# How long does a MEMS switch take to close when inertia is the limit?

## Question

I have a gold bridge above a fixed electrode, with a resonance at 50 kHz, and I drive it with a voltage step of 2 times its pull-in voltage $V_p$. I want the closing time without damping.

My attempt was to drop the spring and keep the electrostatic force at its initial value. This gives

$$
t=\sqrt{\frac{27}{2}}\,\frac{V_p}{V\omega_0}.
$$

But the force grows as the gap shrinks, and it diverges at contact. How does that change the result? Why does $\omega_0$ appear at all if the spring has been dropped? And may I drop the spring at this drive voltage?

## Answer

With the growing force, and still without the spring, the time to cross the full gap is

$$
\boxed{t_c=\frac{\pi}{2}\sqrt{\frac{27}{8}}\;\frac{V_p}{V\omega_0}}
$$

The numerical coefficient is 2.89, against 3.67 for the frozen force. The ratio of the two times is $\pi/4$. The derivation below also restores the spring, which answers your last question.

### 1. Premises and notation

- The moving part is a rigid plate of mass $m$ and area $A$, parallel to a fixed electrode. Its displacement $x$ is measured from the unloaded position towards the electrode.
- The initial gap is $g$. It is empty, and contact occurs at $x=g$.
- A linear spring of stiffness $k$ pulls the plate back. The resonance at zero voltage has angular frequency $\omega_0=\sqrt{k/m}$.
- Fringing fields are left out, so the field in the gap is uniform.
- The voltage steps to $V$ at $t=0$ and is then held constant by the source. The plate starts at rest from $x=0$.
- There is no damping, and no force acts besides the electrostatic force and the spring.

The spring is kept for the definition of $V_p$, dropped for the flight in sections 3 to 6, and restored in section 7.

### 2. Force and pull-in voltage

At displacement $x$ the capacitance is $C(x)=\varepsilon_0A/(g-x)$. At constant voltage the attractive force is

$$
F(x)=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon_0AV^2}{2(g-x)^2}.
$$

In static equilibrium this force equals $kx$. Solving for the voltage gives

$$
V^2=\frac{2kx(g-x)^2}{\varepsilon_0A}.
$$

The derivative of the right-hand side is

$$
\frac{d(V^2)}{dx}=\frac{2k}{\varepsilon_0A}(g-x)(g-3x).
$$

It is positive for $0\le x<g/3$ and negative for $g/3<x<g$. The equilibrium voltage therefore has its maximum at $x=g/3$, and above this maximum no equilibrium exists in the open gap. That maximum is the pull-in voltage:

$$
V_p^2=\frac{2k}{\varepsilon_0A}\cdot\frac g3\cdot\left(\frac{2g}{3}\right)^2
=\frac{8kg^3}{27\varepsilon_0A}.
$$

This $V_p$ is the static pull-in voltage, the one reached by raising the voltage slowly.

### 3. Equation of motion without the spring

Newton's second law for the flight reads

$$
m\ddot x=\frac{\varepsilon_0AV^2}{2(g-x)^2}.
$$

Let $u=x/g$ be the fraction of the gap already crossed. Dividing by $mg$ gives

$$
\ddot u=\frac{\Omega^2}{2(1-u)^2},
\qquad
\Omega^2=\frac{\varepsilon_0AV^2}{mg^3}.
$$

The quantity $\Omega$ is a rate that sets the time scale of the flight. To express it through the pull-in voltage, take $\varepsilon_0A/g^3=8k/(27V_p^2)$ from section 2:

$$
\Omega^2=\frac{8}{27}\,\frac{k}{m}\,\frac{V^2}{V_p^2}
\quad\Longrightarrow\quad
\Omega=\sqrt{\frac{8}{27}}\;\frac{V}{V_p}\,\omega_0 .
$$

This is where $\omega_0$ comes from. Both $V_p$ and $\omega_0$ are proportional to $\sqrt k$, so the stiffness cancels in $V_p/\omega_0$. What remains depends on the mass and the capacitor geometry:

$$
\frac{V_p}{\omega_0}=\sqrt{\frac{8mg^3}{27\varepsilon_0A}} .
$$

The resonance frequency in the closing time is thus a way of stating the inertia once $V_p$ is known. It doesn't mean that a spring force acts during the flight.

### 4. First integral: speed as a function of position

Multiply the equation of motion by $\dot u$. The left side becomes the time derivative of $\dot u^2/2$. On the right side,

$$
\frac{d}{du}\left(\frac{u}{1-u}\right)=\frac{1}{(1-u)^2},
$$

so that

$$
\frac{d}{dt}\left(\frac{\dot u^2}{2}\right)
=\frac{\Omega^2}{2}\,\frac{d}{dt}\left(\frac{u}{1-u}\right).
$$

Integration from the start, where $u=0$ and $\dot u=0$, gives

$$
\dot u^2=\Omega^2\,\frac{u}{1-u}.
$$

The energy balance confirms the factor. The kinetic energy is

$$
\frac{mg^2\dot u^2}{2}
=\frac{\varepsilon_0AV^2}{2g}\,\frac{u}{1-u}
=\frac{V^2}{2}\,[C(x)-C(0)].
$$

While the capacitance rises by $\Delta C$, the source supplies the charge $V\Delta C$ and hence the energy $V^2\Delta C$. The field energy $CV^2/2$ takes up half of it, and the other half is the kinetic energy just found.

The acceleration is positive from the start, so the plate leaves $u=0$ and moves towards the electrode. The positive root therefore applies:

$$
\dot u=\Omega\sqrt{\frac{u}{1-u}} .
$$

The constant function $u=0$ also satisfies this first-order equation. It is excluded because the original equation demands $\ddot u=\Omega^2/2$ at $u=0$.

### 5. Second integral: the closing time

Separating the variables gives

$$
\Omega\,dt=\sqrt{\frac{1-u}{u}}\;du .
$$

Substitute $u=\sin^2\theta$ with $0\le\theta\le\pi/2$. Then $du=2\sin\theta\cos\theta\,d\theta$, and the square root is $\cos\theta/\sin\theta$. The sine cancels:

$$
\Omega\,dt=2\cos^2\theta\,d\theta=(1+\cos2\theta)\,d\theta .
$$

Integration from $\theta=0$ gives the trajectory in parametric form:

$$
u=\sin^2\theta,\qquad
\Omega t=\theta+\sin\theta\cos\theta .
$$

It can be checked against Newton's law. The velocity is

$$
\frac{\dot u}{\Omega}
=\frac{2\sin\theta\cos\theta}{2\cos^2\theta}
=\tan\theta ,
$$

and differentiating once more yields

$$
\frac{\ddot u}{\Omega^2}
=\frac{1/\cos^2\theta}{2\cos^2\theta}
=\frac{1}{2\cos^4\theta}
=\frac{1}{2(1-u)^2},
$$

as required.

Contact at $u=1$ corresponds to $\theta=\pi/2$. The sine-cosine term vanishes there, which leaves $\Omega t_c=\pi/2$. With $\Omega$ from section 3,

$$
t_c=\frac{\pi}{2\Omega}
=\frac{\pi}{2}\sqrt{\frac{27}{8}}\,\frac{V_p}{V\omega_0}.
$$

**What about the divergence at contact?** The speed grows without bound as $u\to1$, but the time needs the reciprocal of the speed, and this tends to zero there. Eliminating $\theta$ gives the time to reach any fraction $u$ of the gap:

$$
\Omega t(u)=\arcsin\sqrt u+\sqrt{u(1-u)} .
$$

At $u=1/2$ the right side is $\pi/4+1/2$. The first half of the gap therefore takes the fraction $1/2+1/\pi$ of the closing time, which is 81.8 percent. The last tenth of the gap takes 1.4 percent. The same formula gives the closing time for a mechanical stop placed at a fraction $u<1$ of the gap.

### 6. The frozen-force estimate

If the force keeps its initial value, the equation of motion is $\ddot u=\Omega^2/2$. Starting from rest, $u=\Omega^2t^2/4$, and $u=1$ is reached at

$$
t_f=\frac{2}{\Omega}
=\sqrt{\frac{27}{2}}\,\frac{V_p}{V\omega_0}.
$$

This reproduces your expression. Comparison with section 5 gives

$$
\frac{t_c}{t_f}=\frac{\pi}{4}.
$$

The order of the two times also follows from the speeds. With the frozen force, $\dot u=\Omega\sqrt u$. With the growing force, the speed at the same position is larger by the factor $1/\sqrt{1-u}$. Each element of the path is crossed sooner, so the total time is shorter.

Near the start this factor tends to 1, and it becomes large near contact, where little of the flight time is spent. This is why a force that diverges shortens the time by a finite factor.

### 7. May the spring be dropped?

Put the spring back:

$$
\ddot u=\frac{\Omega^2}{2(1-u)^2}-\omega_0^2u .
$$

Multiplying by $\dot u$ and integrating from rest, as in section 4, gives

$$
\dot u^2=\Omega^2\frac{u}{1-u}-\omega_0^2u^2
=\Omega^2\,\frac{u}{1-u}\,\bigl[1-4\mu\,u(1-u)\bigr],
$$

with the dimensionless spring parameter

$$
\mu=\frac{\omega_0^2}{4\Omega^2}=\frac{27}{32}\,\frac{V_p^2}{V^2}.
$$

Since $u(1-u)\le1/4$, the bracket is at least $1-\mu$. For $V\ge V_p$ we have $\mu\le27/32<1$, so the bracket stays positive. The speed then doesn't vanish between the start and contact, and the plate crosses the gap without turning back.

The closing time $t_s$ with the spring follows from

$$
\Omega t_s=\int_0^1\sqrt{\frac{1-u}{u}}\;
\frac{du}{\sqrt{1-4\mu u(1-u)}} .
$$

The substitution $u=\sin^2\theta$ turns $4u(1-u)$ into $\sin^22\theta$:

$$
\Omega t_s=\int_0^{\pi/2}\frac{2\cos^2\theta\,d\theta}{\sqrt{1-\mu\sin^22\theta}} .
$$

Replacing $\theta$ by $\pi/2-\theta$ leaves the denominator and the limits unchanged, while $\cos^2\theta$ becomes $\sin^2\theta$. The mean of the two equal integrals is

$$
\Omega t_s=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-\mu\sin^22\theta}} .
$$

Now set $\varphi=2\theta$. The integrand is symmetric about $\varphi=\pi/2$, so half the integral from 0 to $\pi$ equals the integral from 0 to $\pi/2$:

$$
\Omega t_s=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-\mu\sin^2\varphi}}=K(\mu).
$$

Here $K$ is the complete elliptic integral of the first kind, written with the parameter $\mu$ (the square of the modulus). Therefore

$$
t_s=\sqrt{\frac{27}{8}}\,\frac{V_p}{V\omega_0}\;
K\!\left(\frac{27V_p^2}{32V^2}\right).
$$

The springless result is recovered by $K(0)=\pi/2$. More precisely, the integrand lies between 1 and $1/\sqrt{1-\mu}$, which gives

$$
t_c\le t_s\le\frac{t_c}{\sqrt{1-\mu}} .
$$

Both bounds approach $t_c$ when $V/V_p\to\infty$. This is the meaning of "far above pull-in": $\mu$ must be small compared with 1.

For the leading correction, expand the integrand as $1+(\mu/2)\sin^2\varphi$ plus terms of order $\mu^2$. The mean of $\sin^2\varphi$ over the interval is $1/2$, so

$$
\frac{t_s}{t_c}=1+\frac{\mu}{4}+O(\mu^2)
=1+\frac{27}{128}\,\frac{V_p^2}{V^2}
+O\!\left(\frac{V_p^4}{V^4}\right).
$$

The spring lengthens the flight, and to leading order in $\mu$ its relative effect falls as the inverse square of the drive voltage.

There is also a condition for the frozen-force estimate to remain the longer one. Since $t_f=2/\Omega$, it exceeds $t_s$ when $K(\mu)<2$. The function $K$ increases with $\mu$, and $K(\mu)=2$ corresponds to $V/V_p=$ 1.14. Above this ratio, $t_f$ overestimates the closing time even with the spring included.

The plot below shows the closing times of the three calculations, each divided by $t_c$, against the drive voltage; these ratios don't depend on $\omega_0$. With the spring, the ratio starts above the frozen-force line at pull-in, crosses it at $V/V_p=$ 1.14, and falls towards 1 as the drive increases. At your drive of 2 times $V_p$, it is already much closer to the springless result than to the frozen-force estimate.

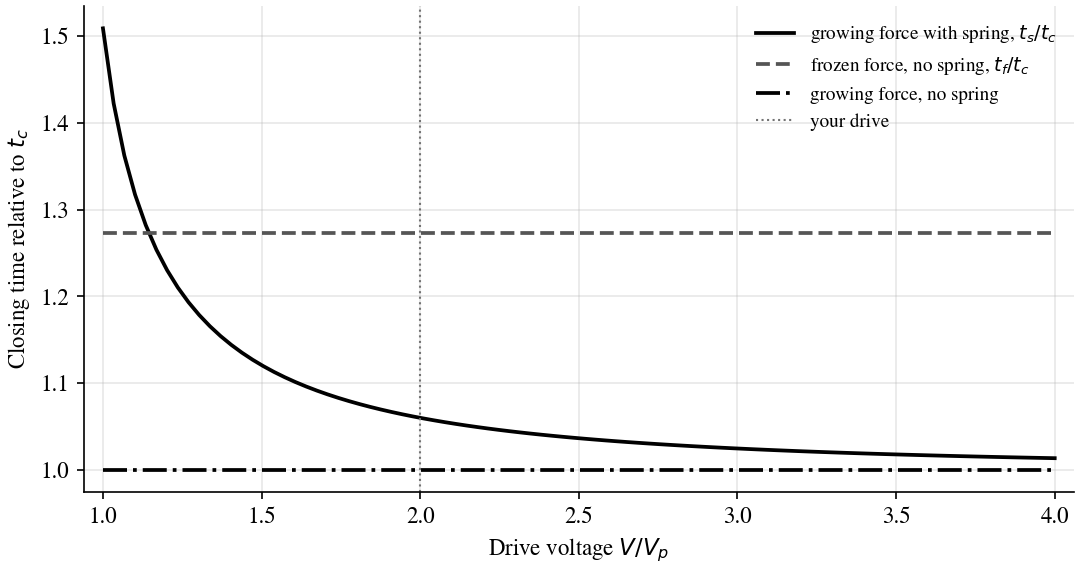

### 8. Your bridge

Treat the gold bridge as the plate and spring of section 1, with the stated 50 kHz as its resonance at zero voltage. The result is then that of this lumped model. Its mass, area, gap and stiffness needn't be known separately, because they enter through $\omega_0$ and $V_p$.

The angular frequency is $\omega_0=2\pi f_0$, or 3.14 × 10⁵ s⁻¹. With $V/V_p=$ 2, the springless closing time is

$$
t_c=\frac{\pi}{2}\sqrt{\frac{27}{8}}\,
\frac{1}{2\pi f_0}\,\frac{V_p}{V},
$$

which evaluates to 4.59 µs. For the spring, $\mu=$ 0.211. The three calculations compare as follows:

| Calculation | Closing time (µs) |
|---|---:|
| Frozen force, no spring: $t_f$ | 5.85 |
| Growing force, no spring: $t_c$ | 4.59 |
| Growing force with spring: $t_s$ | 4.87 |

At this drive the spring adds 6.0 percent to $t_c$. Dropping it is therefore a smaller error than freezing the force, which puts the estimate 20 percent above $t_s$.